# Appendix: Interstitial–vacancy recombination with a reaction barrier at contact

Self-interstitials (I) and vacancies (V) have number densities $C_I$ and $C_V$ and diffusion coefficients $D_I$ and $D_V$. They recombine at the rate $k\,C_I C_V$ per unit volume, which defines the rate constant $k$, a volume per time. A pair is in contact when its separation $r$ equals $R$. The medium is isotropic, I and V exert no force on each other for $r>R$, recombination is irreversible, and no new pairs are generated.

The pair function $g(r,t)$ is the density of vacancies at distance $r$ from an interstitial, divided by $C_V$. It tends to 1 for $r\to\infty$. The intrinsic rate constant $k_a$ is defined by the contact condition

$$k = k_a\,g(R).$$

Thus $k_a$ refers to the whole contact sphere and is multiplied by the density at contact, not by the density far away.

## Problem 1. The equation for the pair function

I and V move independently of each other. Find the diffusion coefficient of their separation, and show that $g$ obeys a diffusion equation without a loss term even while both densities fall.

### Solution

Let $\Delta_I$ and $\Delta_V$ be the displacements during a time $t$. They are independent and have zero mean, so the cross term in the mean square vanishes:

$$\langle|\Delta_I-\Delta_V|^2\rangle=\langle|\Delta_I|^2\rangle+\langle|\Delta_V|^2\rangle=6(D_I+D_V)t .$$

The separation therefore diffuses with

$$D=D_I+D_V .$$

The density of pairs at separation $r$ is $P=C_I C_V\,g$. A pair also disappears when one of its members recombines with a third defect. Take this loss to be independent of $r$. The interstitial is then lost at the rate $kC_V$ and the vacancy at the rate $kC_I$, so that

$$\frac{\partial P}{\partial t}=D\nabla^2P-k(C_I+C_V)P .$$

Both densities obey $dC_I/dt=dC_V/dt=-kC_IC_V$, which gives

$$\frac{d(C_IC_V)}{dt}=-k(C_I+C_V)\,C_IC_V .$$

Inserting $P=C_IC_V\,g$ makes the two loss terms cancel. What remains is

$$\frac{\partial g}{\partial t}=D\nabla^2 g,\qquad r>R .$$

## Problem 2. The steady profile and the diffusion resistance

Find the steady pair function for a given rate constant $k$, and the value of $k$ when every contact leads to recombination at once.

### Solution

In the steady state the inward flow through every sphere around the interstitial is the same. Divided by $C_V$, this flow is $k$:

$$4\pi r^2D\,\frac{dg}{dr}=k .$$

Integration from $r$ to infinity, with $g(\infty)=1$, gives

$$1-g(r)=\int_r^\infty\frac{k\,dr'}{4\pi Dr'^2}=\frac{k}{4\pi Dr}.$$

At contact this reads

$$1-g(R)=\frac{k}{k_D},\qquad k_D=4\pi RD .$$

The drop in $g$ between infinity and contact is the flow $k$ times the diffusion resistance $1/k_D$. If every contact reacts at once, $g(R)=0$ and $k=k_D$.

## Problem 3. Two resistances in series

Let pairs in contact react with the finite constant $k_a$. Find $k$, the pair function at contact, and the effective capture radius $R_{\rm eff}$ defined by $k=4\pi R_{\rm eff}D$.

### Solution

The contact condition gives $g(R)=k/k_a$. Problem 2 gives $1-g(R)=k/k_D$. Their sum eliminates $g(R)$:

$$1=\frac{k}{k_a}+\frac{k}{k_D}
\quad\Longrightarrow\quad
\frac1k=\frac1{4\pi RD}+\frac1{k_a}.$$

The same flow passes first through the diffusion resistance and then through the reaction resistance, and the two resistances add. Solved for $k$,

$$\boxed{k=\frac{4\pi RD\,k_a}{4\pi RD+k_a}}$$

Division by $4\pi D$ gives the capture radius, and division by $k_a$ gives the pair function at contact:

$$R_{\rm eff}=\frac{R\,k_a}{4\pi RD+k_a},\qquad g(R)=\frac{4\pi RD}{4\pi RD+k_a}.$$

With the ratio $\kappa=k_a/k_D$ these become

$$R_{\rm eff}=R\,\frac{\kappa}{1+\kappa},\qquad g(R)=\frac{1}{1+\kappa}.$$

For $\kappa\to\infty$ the rate constant tends to $k_D$ and the contact density to zero. For $\kappa\to0$ the ratio $k/k_a$ tends to 1 and the pair function stays at 1 down to contact. Since both resistances are positive, $k$ is smaller than $k_D$ and smaller than $k_a$.

## Problem 4. The intrinsic constant from a hop over the barrier

Close to contact, describe the radial motion of the separation by hops of length $\lambda$ between flat layers. The last hop, from the contact layer into the recombined state, has a saddle point higher by $E_b$ than that of an ordinary hop. Its attempt frequency is the same. Find $k_a$ and $R_{\rm eff}$.

### Solution

Let $\nu$ be the rate of ordinary hops in each of the two radial directions. The mean square radial displacement grows at the rate $2\nu\lambda^2$. In one dimension this rate equals $2D$, hence

$$\nu=\frac{D}{\lambda^2}.$$

The contact layer holds $\lambda\,C_V\,g(R)$ vacancies per unit area. Each of them makes the last hop at the rate $\nu e^{-E_b/k_BT}$. Treating the contact sphere as a flat face of area $4\pi R^2$, the flow divided by $C_V$ is

$$k=4\pi R^2\,\lambda\,g(R)\,\frac{D}{\lambda^2}\,e^{-E_b/k_BT}.$$

Comparison with $k=k_a\,g(R)$ yields

$$k_a=\frac{4\pi R^2D}{\lambda}\,e^{-E_b/k_BT},\qquad
\kappa=\frac{R}{\lambda}\,e^{-E_b/k_BT}.$$

The diffusion coefficient has cancelled from $\kappa$. The capture radius of this model is therefore independent of $D$:

$$R_{\rm eff}=\frac{R}{1+(\lambda/R)\,e^{E_b/k_BT}} .$$

At $E_b=0$ it equals $R^2/(R+\lambda)$, which is smaller than $R$. A pair in the contact layer can still hop outward, so a vanishing barrier does not make the contact sphere perfectly absorbing.

## Problem 5. The temperature dependence of the capture radius

Let $R$, $\lambda$ and $E_b$ be independent of temperature. Find the apparent activation energy of the capture radius, $E_{\rm app}=-d\ln R_{\rm eff}/d\beta$ with $\beta=1/k_BT$.

### Solution

From $\ln R_{\rm eff}=\ln R+\ln\kappa-\ln(1+\kappa)$ and $d\kappa/d\beta=-E_b\kappa$ it follows that

$$E_{\rm app}=E_b\left(1-\frac{\kappa}{1+\kappa}\right)=\frac{E_b}{1+\kappa}=E_b\,g(R).$$

The factor $g(R)=k/k_a$ is the share of the reaction resistance in the total resistance. The full barrier appears in the limit $\kappa\to0$. The activation energy of $D$ is a separate contribution to the temperature dependence of $k=4\pi R_{\rm eff}D$.

## Problem 6. The approach to the steady state

At $t=0$ the defects are distributed at random, so $g=1$ for all $r>R$. Find $k(t)$ and an upper bound on its excess over the steady value $k$.

### Solution

Set $s=r-R$ and $u(s,t)=r\,(1-g)$. The spherical diffusion equation becomes $\partial u/\partial t=D\,\partial^2u/\partial s^2$, with $u=0$ at $t=0$. The contact condition $4\pi R^2D\,\partial g/\partial r=k_a\,g$ turns into

$$hu-\frac{\partial u}{\partial s}=\kappa\quad\text{at } s=0,\qquad h=\frac{1+\kappa}{R}.$$

The combination $w=hu-\partial u/\partial s$ obeys the same diffusion equation. It starts from zero and is held at $\kappa$ at $s=0$, so $w=\kappa\,{\rm erfc}\big(s/2\sqrt{Dt}\big)$. The bounded solution for $u$ is $u(s,t)=\int_s^\infty e^{-h(s'-s)}\,w(s',t)\,ds'$. At contact,

$$u(0,t)=\kappa\int_0^\infty e^{-hs}\,{\rm erfc}\!\left(\frac{s}{2\sqrt{Dt}}\right)ds=\frac{\kappa}{h}\left[1-e^{x^2}{\rm erfc}(x)\right],\qquad x=h\sqrt{Dt}.$$

With $k(t)=k_a\,[1-u(0,t)/R]$ this gives

$$k(t)=k\left[1+\kappa\,e^{x^2}{\rm erfc}(x)\right].$$

At $t=0$ the bracket is $1+\kappa$ and $k(0)=k_a$. For the bound, write

$$e^{x^2}{\rm erfc}(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2-2xz}\,dz<\frac{2}{\sqrt\pi}\int_0^\infty e^{-2xz}\,dz=\frac{1}{x\sqrt\pi}.$$

Since $\kappa/h=R_{\rm eff}$, the relative excess satisfies

$$\frac{k(t)}{k}-1<\frac{R_{\rm eff}}{\sqrt{\pi Dt}} .$$

The time average of $1/\sqrt{t'}$ from $0$ to $t$ is $2/\sqrt t$. The mean of $k(t')$ over that interval therefore exceeds $k$ by a fraction smaller than $2R_{\rm eff}/\sqrt{\pi Dt}$.

## Problem 7. Recombination in a model of silicon at 800 °C

A model of implanted silicon is annealed at 800 °C. Its assumed parameters are:

- a barrier $E_b$ of 0.3 eV, in the sense of Problem 4;
- a contact distance $R$ of 0.5 nm and a hop length $\lambda$ of 0.25 nm;
- diffusion coefficients $D_I$ of 4 × 10⁻⁷ cm²/s and $D_V$ of 10⁻⁷ cm²/s;
- equal initial densities $C_I=C_V=C_0$ of 10¹⁸ cm⁻³, distributed at random.

Find the two resistances, the capture radius and the rate constant. Then find the time after which the fraction 0.01 of the defects is left, with recombination as the sole loss, and check the use of the steady rate constant.

### Solution

**Resistances.** With the zero of the Celsius scale at 273.15 K, the absolute temperature is 1073.15 K and the thermal energy $k_BT$ is 0.0925 eV. The relative diffusion coefficient $D=D_I+D_V$ is 5.00 × 10⁻⁷ cm²/s. The two constants are

- $k_D=4\pi RD$: 3.14 × 10⁻¹³ cm³/s;
- $k_a=(4\pi R^2D/\lambda)\,e^{-E_b/k_BT}$: 2.45 × 10⁻¹⁴ cm³/s.

Their ratio $\kappa$ is 0.0780. The reaction resistance is 12.8 times the diffusion resistance, so the contact step controls the rate in this model.

**Rate constant and capture radius.** The series formula gives $k$ = 2.27 × 10⁻¹⁴ cm³/s and $R_{\rm eff}$ = 0.0362 nm. The pair function at contact is 0.928. The apparent activation energy of the capture radius is 0.278 eV, below $E_b$ because part of the resistance is diffusive.

The same formulas at the same temperature, with the barrier varied, give:

| Barrier (eV) | $\kappa$ | $R_{\rm eff}$ (nm) |
|---|---|---|
| 0 | 2 | 0.333 |
| 0.15 | 0.395 | 0.142 |
| 0.30 | 0.0780 | 0.0362 |

Raising the barrier from zero to its full value lowers the capture radius by a factor of 9.21. The Boltzmann factor alone would lower it by a factor of 25.6. The difference arises because the diffusion resistance does not change with the barrier.

The capture radius approaches the straight line $R\kappa$ of pure reaction control at high barriers and bends below it as the barrier falls. It is plotted on a logarithmic scale against $E_b$ at 800 °C, with $R$ = 0.5 nm and $\lambda$ = 0.25 nm held fixed. The two single-resistance limits, $R\kappa$ and $R$, cross at $\kappa=1$, a barrier of 0.0641 eV, where $R_{\rm eff}$ is half of $R$.

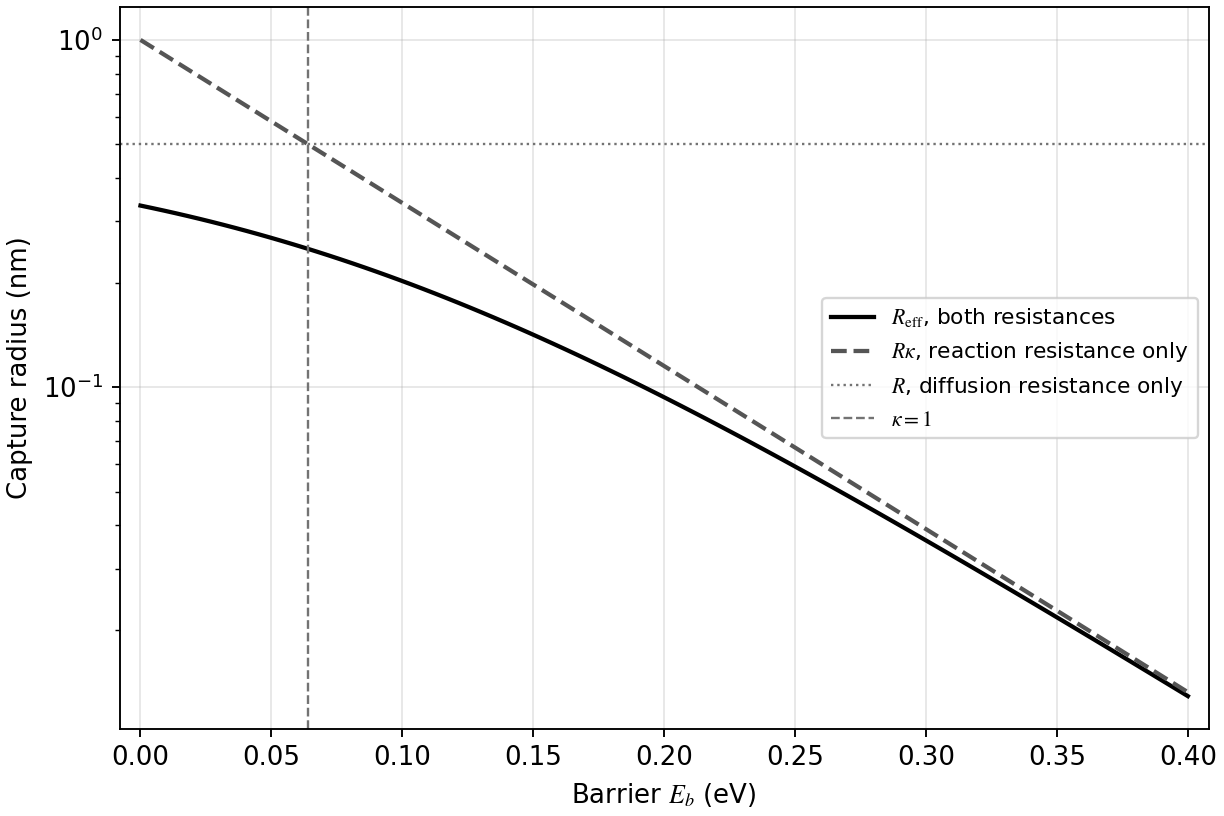

**Decay.** With equal densities $C$ and a steady $k$,

$$\frac{dC}{dt}=-kC^2\quad\Longrightarrow\quad C(t)=\frac{C_0}{1+kC_0t}.$$

The fraction $f=C/C_0$ is reached at

$$t_f=\frac{1/f-1}{kC_0}.$$

For $f$ = 0.01 this time is 0.00435 s. If every contact reacted at once, $k_D$ would replace $k$ and the time would be 3.15 × 10⁻⁴ s. The ratio of the two times is $k_D/k=1+1/\kappa$, here 13.8.

**Check of the steady state.** By Problem 6, the mean of $k(t)$ over the interval from $0$ to $t_f$ exceeds the steady $k$ by a fraction smaller than $2R_{\rm eff}/\sqrt{\pi Dt_f}$, which is 8.7 × 10⁻⁵. For the random initial distribution of this model, the steady rate constant therefore describes the decay up to $t_f$ to within that fraction in the time-averaged rate constant.